\subsection*{Premises and definition}

\textbf{Student:} The intensity of a fundamental is supposed to follow from one derivative of the dipole moment, with no frequency in the formula. But each absorbed photon carries the energy $\hbar\omega$. How can the frequency drop out?

\textbf{Lecturer:} It cancels against the square of a matrix element. To show this we use SI units and four premises. First, the sample is an isotropic gas of independent, neutral molecules in thermal equilibrium at temperature $T$, with refractive index 1. Second, the molecules stay in one nondegenerate electronic state, which in the Born--Oppenheimer approximation supplies a potential energy $V$ and a dipole moment $\boldsymbol\mu$ as functions of the nuclear positions. Third, the light acts through the electric dipole coupling, in first order of perturbation theory, and leaves the populations at their thermal values. Fourth, $V$ is quadratic and $\boldsymbol\mu$ is linear in the displacements from equilibrium. The two halves of the fourth premise define the double-harmonic model.

\textbf{Student:} None of that says how the molecules rotate.

\textbf{Lecturer:} We add a fifth premise: each molecule keeps a fixed orientation, and all orientations are equally probable. For a diatomic molecule we shall afterwards replace it by free rotation and calculate what changes.

\textbf{Student:} And what does intensity mean? You have given no line width, so you cannot calculate a peak height.

\textbf{Lecturer:} We define it as an area. Let $C$ be the molar concentration, so that $N_AC$ is the number density. Let the cross section $\sigma$ be the net power absorbed per molecule divided by the irradiance $I$. Along the beam $dI/dz=-N_AC\sigma I$, and a path of length $\ell$ gives $\ln(I_0/I)=N_AC\sigma\ell$. The integrated intensity is
\begin{equation}
A=\frac{1}{C\ell}\int_{\mathrm{band}}\ln\frac{I_0}{I}\,d\tilde\nu
=N_A\int_{\mathrm{band}}\sigma\,d\tilde\nu ,
\label{eq:def}
\end{equation}
where $\tilde\nu=\omega/(2\pi c)$ is the wavenumber. Its dimension is length per mole. The logarithm is the natural one; an area defined with the decadic logarithm equals $A/\ln 10$.

\subsection*{Absorption between two states}

\textbf{Student:} Then we need $\sigma$, with its numerical factor. Where does that come from?

\textbf{Lecturer:} Take the field $E_0\hat{\mathbf e}\cos\omega t$, with unit polarisation vector $\hat{\mathbf e}$. Its irradiance is $I=\frac12\varepsilon_0cE_0^2$, and its coupling to the molecule is $H'=-\boldsymbol\mu\cdot\hat{\mathbf e}\,E_0\cos\omega t$. Consider a lower state $i$ and an upper state $f$, separated by $\hbar\omega_{fi}$, and write $\boldsymbol\mu_{fi}=\langle f|\boldsymbol\mu|i\rangle$ and $d=\boldsymbol\mu_{fi}\cdot\hat{\mathbf e}$. If the molecule starts in $i$, the first-order amplitude of $f$ is
\begin{equation}
b_f(t)=\frac{\mathrm iE_0d}{2\hbar}\int_0^t
\left[\mathrm e^{\mathrm i(\omega_{fi}-\omega)t'}
+\mathrm e^{\mathrm i(\omega_{fi}+\omega)t'}\right]dt' .
\end{equation}
The integral of the second term is bounded in modulus by $2/(\omega_{fi}+\omega)$, whereas that of the first equals $t$ at resonance. For $\omega_{fi}t\gg1$ we therefore keep the first. With $\Delta=\omega-\omega_{fi}$,
\begin{equation}
|b_f|^2=\frac{E_0^2|d|^2}{\hbar^2}\,\frac{\sin^2(\Delta t/2)}{\Delta^2}.
\end{equation}

\textbf{Student:} At resonance that grows as $t^2$. A constant rate needs growth as $t$.

\textbf{Lecturer:} The last factor has height $t^2/4$ and a width proportional to $1/t$. Its area, which is what enters \eqref{eq:def}, is
\begin{equation}
\int_{-\infty}^{\infty}\frac{\sin^2(\Delta t/2)}{\Delta^2}\,d\Delta=\frac{\pi t}{2}.
\end{equation}
At long times it acts under a frequency integral as $(\pi t/2)\,\delta(\Delta)$. Dividing the probability by $t$ gives the rate
\begin{equation}
W=\frac{\pi E_0^2|d|^2}{2\hbar^2}\,\delta(\omega-\omega_{fi}).
\end{equation}

\textbf{Student:} The same field also drives molecules from $f$ down to $i$, and they return energy to the beam.

\textbf{Lecturer:} They do so at the same rate $W$, because $\boldsymbol\mu$ is Hermitian and $|d|$ is the same in both directions. If $p_i$ and $p_f$ are the probabilities of the two states, the net power absorbed per molecule is $(p_i-p_f)\hbar\omega W$. Division by $I$ removes $E_0^2$:
\begin{equation}
\sigma_{fi}=\frac{\pi\omega_{fi}}{\varepsilon_0c\hbar}\,(p_i-p_f)\,|d|^2\,\delta(\omega-\omega_{fi}).
\end{equation}
An isotropic gas absorbs every polarisation equally, so we may average over three perpendicular directions of $\hat{\mathbf e}$. The three values of $|d|^2$ add up to $|\boldsymbol\mu_{fi}|^2$, and their mean is $|\boldsymbol\mu_{fi}|^2/3$. Now integrate with $d\tilde\nu=d\omega/(2\pi c)$ and add all pairs of states that belong to the band:
\begin{equation}
A=\frac{N_A}{6\varepsilon_0c^2\hbar}\sum_{\mathrm{pairs}}(p_i-p_f)\,\omega_{fi}\,|\boldsymbol\mu_{fi}|^2 .
\label{eq:pairs}
\end{equation}

\subsection*{The two harmonic premises}

\textbf{Student:} The frequency is still there, as a factor in every term.

\textbf{Lecturer:} We have not yet used the fourth premise. Let $x_j$ be the Cartesian displacements of the atoms, in axes fixed to the molecule, and $m_j$ the mass belonging to coordinate $j$. The matrix
\begin{equation}
F_{jj'}=\frac{1}{\sqrt{m_jm_{j'}}}\left(\frac{\partial^2V}{\partial x_j\,\partial x_{j'}}\right)_{\!e},
\end{equation}
taken at equilibrium, is real and symmetric, so it has orthonormal eigenvectors $L_{jk}$. Those of overall translation and rotation have eigenvalue zero and are left out. We take the remaining eigenvalues $\omega_k^2$ to be positive and define the normal coordinates $Q_k$ by
\begin{equation}
x_j=\frac{1}{\sqrt{m_j}}\sum_kL_{jk}Q_k .
\end{equation}
Each $Q_k$ has the dimension of length times the square root of mass. Orthonormality turns the kinetic energy into $\frac12\sum_k\dot Q_k^2$, and the eigenvalue equation turns $V$ into $\frac12\sum_k\omega_k^2Q_k^2$. With $P_k$ the momentum conjugate to $Q_k$, the fourth premise reads
\begin{equation}
H=\frac12\sum_k\left(P_k^2+\omega_k^2Q_k^2\right),\qquad
\boldsymbol\mu=\boldsymbol\mu_e+\sum_k\boldsymbol\mu'_kQ_k ,
\label{eq:model}
\end{equation}
where $\boldsymbol\mu'_k=(\partial\boldsymbol\mu/\partial Q_k)_e$. The eigenstates of $H$ are products of oscillator states with quantum numbers $v_k$.

\textbf{Student:} A polar molecule has a permanent moment $\boldsymbol\mu_e$. Why should that not contribute?

\textbf{Lecturer:} It is independent of the $Q_k$, and different vibrational states are orthogonal, so its matrix elements between them vanish. For the linear terms use the ladder operators,
\begin{equation}
Q_k=\sqrt{\frac{\hbar}{2\omega_k}}\,\bigl(a_k+a_k^\dagger\bigr),\qquad
a_k^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle .
\end{equation}
The term in $Q_k$ changes $v_k$ by one and leaves the other quantum numbers unchanged. The model therefore has no overtones and no combination bands. For the step $v\to v+1$ of mode $k$ we have $\omega_{fi}=\omega_k$ and
\begin{equation}
|\boldsymbol\mu_{fi}|^2=\frac{\hbar(v+1)}{2\omega_k}\,|\boldsymbol\mu'_k|^2,\qquad
\omega_{fi}|\boldsymbol\mu_{fi}|^2=\frac{\hbar}{2}\,(v+1)\,|\boldsymbol\mu'_k|^2 .
\label{eq:element}
\end{equation}
This is the cancellation: the photon energy is proportional to $\omega_k$, and the squared matrix element of $Q_k$ to $1/\omega_k$.

\textbf{Student:} But you have acquired a factor $v+1$. Excited molecules absorb more strongly, so the band should grow when I heat the gas.

\textbf{Lecturer:} Their stimulated emission grows too. All steps $v\to v+1$ lie at the same frequency, and we count them all as the fundamental band. After summing over the other modes, the probability of level $v$ is
\begin{equation}
p_v=(1-y)\,y^v,\qquad y=\exp\left(-\frac{\hbar\omega_k}{k_BT}\right).
\end{equation}
The sum required by \eqref{eq:pairs} converges because $y<1$. Shifting the index in its second half gives
\begin{equation}
\sum_{v=0}^\infty(p_v-p_{v+1})(v+1)
=\sum_{v=0}^\infty(v+1)p_v-\sum_{v=0}^\infty v\,p_v=1 .
\label{eq:thermal}
\end{equation}
The step $0\to1$ supplies the fraction $p_0-p_1=(1-y)^2$, and the higher steps supply the rest. Heating redistributes the area among the steps and leaves the total unchanged.

Insert \eqref{eq:element} and \eqref{eq:thermal} in \eqref{eq:pairs}. One mode contributes $N_A|\boldsymbol\mu'_k|^2/(12\varepsilon_0c^2)$. If $g$ modes $Q_{k1},\dots,Q_{kg}$ share the frequency $\omega_k$, each contributes its own pairs of states to the same band, and the areas add:
\begin{equation}
\boxed{A_k=K\sum_{s=1}^{g}\left|\frac{\partial\boldsymbol\mu}{\partial Q_{ks}}\right|_e^2,\qquad
K=\frac{N_A}{12\varepsilon_0c^2}.}
\label{eq:result}
\end{equation}
This is the double-harmonic intensity. It holds under our five premises and contains neither $\omega_k$ nor $T$.

\textbf{Student:} Degenerate eigenvectors are not unique. If I choose a different set, do I get a different intensity?

\textbf{Lecturer:} Your set is related to mine by an orthogonal matrix $O$, so your derivatives are $\sum_sO_{rs}\boldsymbol\mu'_{ks}$. The sum of their squares is
\begin{equation}
\sum_{s,s'}\Bigl(\sum_rO_{rs}O_{rs'}\Bigr)\boldsymbol\mu'_{ks}\cdot\boldsymbol\mu'_{ks'}
=\sum_s|\boldsymbol\mu'_{ks}|^2 ,
\end{equation}
because the bracket equals $\delta_{ss'}$. We obtain the same $A_k$.

\subsection*{A classical derivation}

\textbf{Student:} Planck's constant has cancelled as well, and your lines have zero width. Does a classical oscillator with a finite width give the same factor of 12?

\textbf{Lecturer:} Give one mode a damping constant $\gamma>0$. The coupling $H'$ exerts a force of amplitude $G=\boldsymbol\mu'_k\cdot\hat{\mathbf e}\,E_0$, so
\begin{equation}
\ddot Q+\gamma\dot Q+\omega_k^2Q=G\cos\omega t .
\end{equation}
With $\Lambda=(\omega_k^2-\omega^2)^2+\gamma^2\omega^2$, the steady solution is
\begin{equation}
Q=\frac{G}{\Lambda}\left[(\omega_k^2-\omega^2)\cos\omega t+\gamma\omega\sin\omega t\right].
\end{equation}
The power is force times velocity, and its mean over a period is $G^2\gamma\omega^2/(2\Lambda)$. Dividing by $I$ and averaging over orientations gives
\begin{equation}
\sigma=\frac{|\boldsymbol\mu'_k|^2}{3\varepsilon_0c}\,\frac{\gamma\omega^2}{\Lambda}.
\end{equation}
Put $w=\omega-\omega_k^2/\omega$, so that the last factor becomes $\gamma/(w^2+\gamma^2)$. The substitution $\omega\to\omega_k^2/\omega$ reverses $w$ and multiplies the measure by $\omega_k^2/\omega^2$. The mean of the original and the substituted integral has the measure $\frac12(1+\omega_k^2/\omega^2)\,d\omega=\frac12dw$, and hence
\begin{equation}
\int_0^\infty\frac{\gamma\omega^2}{\Lambda}\,d\omega
=\frac12\int_{-\infty}^{\infty}\frac{\gamma\,dw}{w^2+\gamma^2}=\frac{\pi}{2}.
\end{equation}
Multiplication by $N_A|\boldsymbol\mu'_k|^2/(3\varepsilon_0c)$ and by $1/(2\pi c)$ returns $K|\boldsymbol\mu'_k|^2$, whatever the value of $\gamma$.

\subsection*{Units and signs}

\textbf{Student:} How do I get an area from a derivative whose unit contains the square root of a mass?

\textbf{Lecturer:} Its square has the dimension of charge squared per mass, and $K$ converts that to length per mole. Write D for the debye, u for the atomic mass unit and $e$ for the elementary charge. For the two units $\mathrm D\,\text{\AA}^{-1}\mathrm u^{-1/2}$ and $e\,\mathrm u^{-1/2}$ of the derivative,
\begin{equation}
K\,\frac{\mathrm D^2}{\text{\AA}^2\,\mathrm u}=42.256\ \mathrm{km\,mol^{-1}},\qquad
K\,\frac{e^2}{\mathrm u}=974.9\ \mathrm{km\,mol^{-1}}.
\label{eq:units}
\end{equation}
Multiply the sum of the squared numerical values by the matching constant.

\textbf{Student:} Then I can run the formula backwards and recover the dipole function from the band areas.

\textbf{Lecturer:} For a nondegenerate mode you recover the length $|\boldsymbol\mu'_k|=\sqrt{A_k/K}$. Every vector of that length gives the same area, so the direction stays open. If symmetry confines the derivative to a known axis with unit vector $\hat{\mathbf t}_k$, what remains is
\begin{equation}
\boldsymbol\mu'_k=\pm\sqrt{A_k/K}\;\hat{\mathbf t}_k .
\end{equation}
For $n$ such modes with nonzero intensity the signs are independent, which leaves $2^n$ choices.

\textbf{Student:} The sign of an eigenvector is arbitrary anyway. Are those choices not mere conventions?

\textbf{Lecturer:} Reversing an eigenvector reverses both $Q_k$ and $\boldsymbol\mu'_k$, and their product in \eqref{eq:model} stays the same. Reversing $\boldsymbol\mu'_k$ at a fixed eigenvector reverses the change of dipole moment produced by a given displacement along that mode. Since the $Q_k$ are independent, the $2^n$ choices are different dipole functions with identical intensities.

\subsection*{HCl and DCl}

\textbf{Student:} What is the normal coordinate for hydrogen chloride?

\textbf{Lecturer:} Let $m_1$ be the mass of H or D and $m_2$ that of Cl. Let $\hat{\mathbf r}$ point along the bond from Cl to the light atom, and let $\xi=r-r_e$ be the extension of the bond. With the centre of mass at rest, the atoms move along $\hat{\mathbf r}$ by $m_2\xi/(m_1+m_2)$ and $-m_1\xi/(m_1+m_2)$. Their kinetic energies add up to $\frac12m_r\dot\xi^2$, with the reduced mass $m_r=m_1m_2/(m_1+m_2)$. For $V=\frac12\kappa\xi^2$ the normal coordinate and its frequency are therefore
\begin{equation}
Q=\sqrt{m_r}\,\xi,\qquad \omega_0=2\pi c\,\tilde\nu_0=\sqrt{\kappa/m_r}.
\end{equation}
Axial symmetry puts the dipole along the bond, so $\boldsymbol\mu=(\mu_e+q\xi)\,\hat{\mathbf r}$, where the slope $q=(d\mu/dr)_e$ has the dimension of charge. Then $\boldsymbol\mu'=q\,\hat{\mathbf r}/\sqrt{m_r}$, and \eqref{eq:result} with $g=1$ becomes
\begin{equation}
A=\frac{Kq^2}{m_r}.
\label{eq:diatomic}
\end{equation}

\textbf{Student:} Deuteration moves the centre of mass along the bond. Why should $q$ be the same for both molecules?

\textbf{Lecturer:} Shifting the origin changes a dipole moment by minus the total charge times the shift, which is zero for a neutral molecule. The Born--Oppenheimer electronic Hamiltonian contains the charges and positions of the nuclei but not their masses. Thus $\kappa$, $r_e$ and $q$ are common to both molecules, and
\begin{equation}
\frac{A_{\mathrm{DCl}}}{A_{\mathrm{HCl}}}
=\frac{m_{r,\mathrm{HCl}}}{m_{r,\mathrm{DCl}}}
=\left(\frac{\tilde\nu_{0,\mathrm{DCl}}}{\tilde\nu_{0,\mathrm{HCl}}}\right)^2 .
\label{eq:ratio}
\end{equation}

\textbf{Student:} Now the intensity goes as the square of the frequency, after you proved it independent of frequency!

\textbf{Lecturer:} Equation \eqref{eq:result} is independent of frequency at fixed $\partial\boldsymbol\mu/\partial Q$. Change $\kappa$ at fixed $q$ and $m_r$, and the band moves while its area stays the same. Change the mass, and you change the derivative itself, because $Q$ contains $\sqrt{m_r}$. Both $A$ and $\omega_0^2$ are proportional to $1/m_r$, and that common factor produces \eqref{eq:ratio}.

\textbf{Student:} Your molecules still do not rotate. With rotation the lines have different frequencies, and these cannot all cancel the single $\omega_0$ in the matrix element.

\textbf{Lecturer:} Replace the fifth premise by a rigid rotor that is not coupled to the vibration. The energies are
\begin{equation}
E_{vJ}=hc\left[\tilde\nu_0\left(v+\tfrac12\right)+BJ(J+1)\right],\qquad
B=\frac{\hbar}{4\pi c\,m_rr_e^2}.
\end{equation}
Equation \eqref{eq:pairs} still applies, since the thermal gas is isotropic. The matrix element of $q\xi\hat{\mathbf r}$ is the product of a vibrational and a rotational factor. The squared rotational factor, summed over the final magnetic sublevels, is the H\"onl--London weight: $S_+=(J+1)/(2J+1)$ for $J\to J+1$ and $S_-=J/(2J+1)$ for $J\to J-1$. In these two steps $J(J+1)$ changes by $2(J+1)$ and by $-2J$, and
\begin{equation}
S_++S_-=1,\qquad 2(J+1)S_+-2JS_-=2 .
\end{equation}
From any level, the weighted mean change of the rotational term is therefore $2B$.

Next write the sum in \eqref{eq:pairs} as $\sum_ip_i\sum_f\omega_{fi}|\boldsymbol\mu_{fi}|^2$, where $f$ now runs over states both above and below $i$, and $\omega_{fi}$ carries its sign. In units of $\hbar|\boldsymbol\mu'|^2/(2\tilde\nu_0)$, the steps to $v+1$ and to $v-1$ contribute
\begin{equation}
(v+1)(\tilde\nu_0+2B)+v(-\tilde\nu_0+2B)=\tilde\nu_0+2B(2v+1)
\end{equation}
to the inner sum. The thermal mean of $v$ is $y/(1-y)$, so that of $2v+1$ is $(1+y)/(1-y)$. The area of all lines together is then
\begin{equation}
A_{\mathrm{rot}}=A\,(1+\eta),\qquad \eta=\frac{2B}{\tilde\nu_0}\,\frac{1+y}{1-y}.
\label{eq:rot}
\end{equation}
For this uncoupled rotor, \eqref{eq:diatomic} is the limit $\eta\to0$.

\subsection*{Numerical illustration}

\textbf{Student:} How large are the two areas, and how large is $\eta$?

\textbf{Lecturer:} Take the masses 1.007825 u for H, 2.014102 u for D and 34.968853 u for $^{35}$Cl, and a temperature of 300 K. For a model of the bond, take an assumed force constant $\kappa$ of 500 N/m, an assumed length $r_e$ of 1.3 \AA{} and an assumed slope $q$ of 0.2\,$e$, which is 0.961 D/\AA. The results belong to this model. Equations \eqref{eq:element}, \eqref{eq:units}, \eqref{eq:diatomic} and \eqref{eq:rot} give the following values, with $\boldsymbol\mu_{10}$ the transition moment of the step $0\to1$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & HCl model & DCl model \\
\hline
$m_r$ (u) & 0.9796 & 1.904 \\
$\tilde\nu_0$ (cm$^{-1}$) & 2943 & 2111 \\
$|\boldsymbol\mu'|$ (D\,\AA$^{-1}$\,u$^{-1/2}$) & 0.9706 & 0.6961 \\
$|\boldsymbol\mu_{10}|$ (D) & 0.0735 & 0.0622 \\
$A$ (km/mol) & 39.8 & 20.5 \\
$B$ (cm$^{-1}$) & 10.2 & 5.24 \\
$\eta$ (\%) & 0.69 & 0.50 \\
\hline
\end{tabular}
\end{center}

The uncoupled rotation changes each area by less than one percent.

The integrated intensity $A$ is plotted against $\tilde\nu_0$ for the two ways of moving the band, with $q$ held at 0.2\,$e$ and rotation left out. Changing $\kappa$ at fixed $m_r$ moves the band along a horizontal line, whereas changing $m_r$ with $\kappa$ held at 500 N/m moves it along the parabola $A\propto\tilde\nu_0^2$. The two models lie at the crossings, and deuteration takes us down the parabola from 39.8 to 20.5 km/mol.

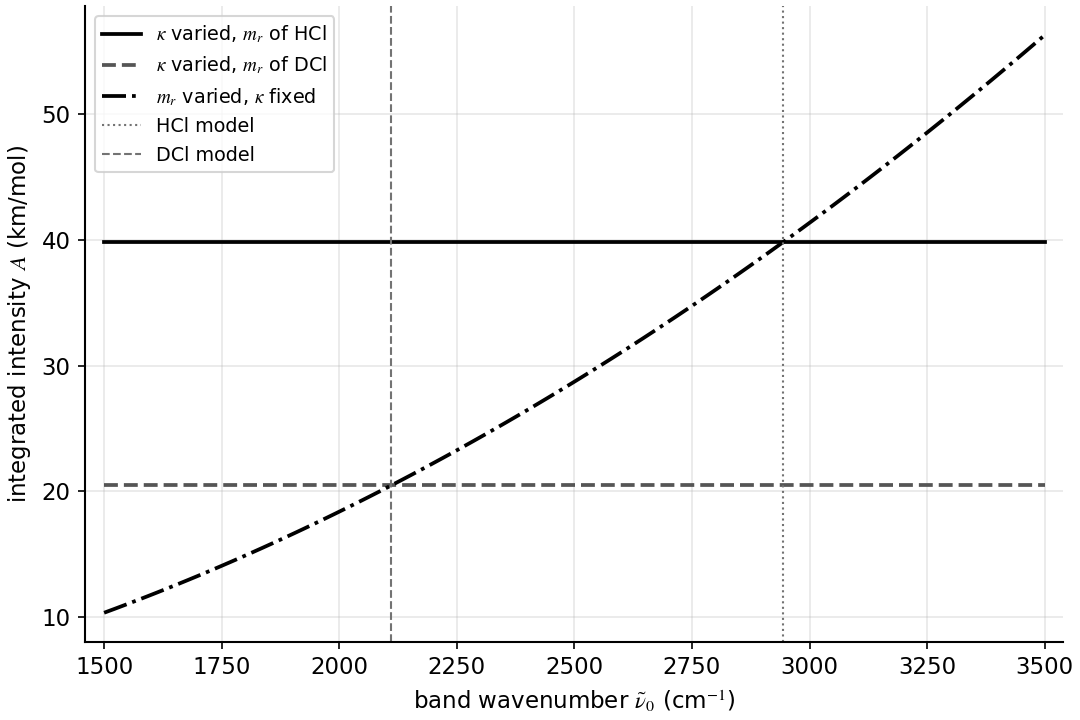

\textbf{Student:} The transition moments are too close together to explain those areas. The ratio of their squares is 0.717, yet the ratio of the areas is 0.514.

\textbf{Lecturer:} The missing factor is the ratio of the photon energies in \eqref{eq:pairs}, which is also 0.717. The product of the two is the ratio of the reduced masses, as \eqref{eq:ratio} requires. The assumed parameters cancel from that ratio, so comparing the two bands does not reveal the sign of $q$. Slopes of $+$0.2\,$e$ and $-$0.2\,$e$ both give 39.8 km/mol for the HCl model and 20.5 km/mol for the DCl model.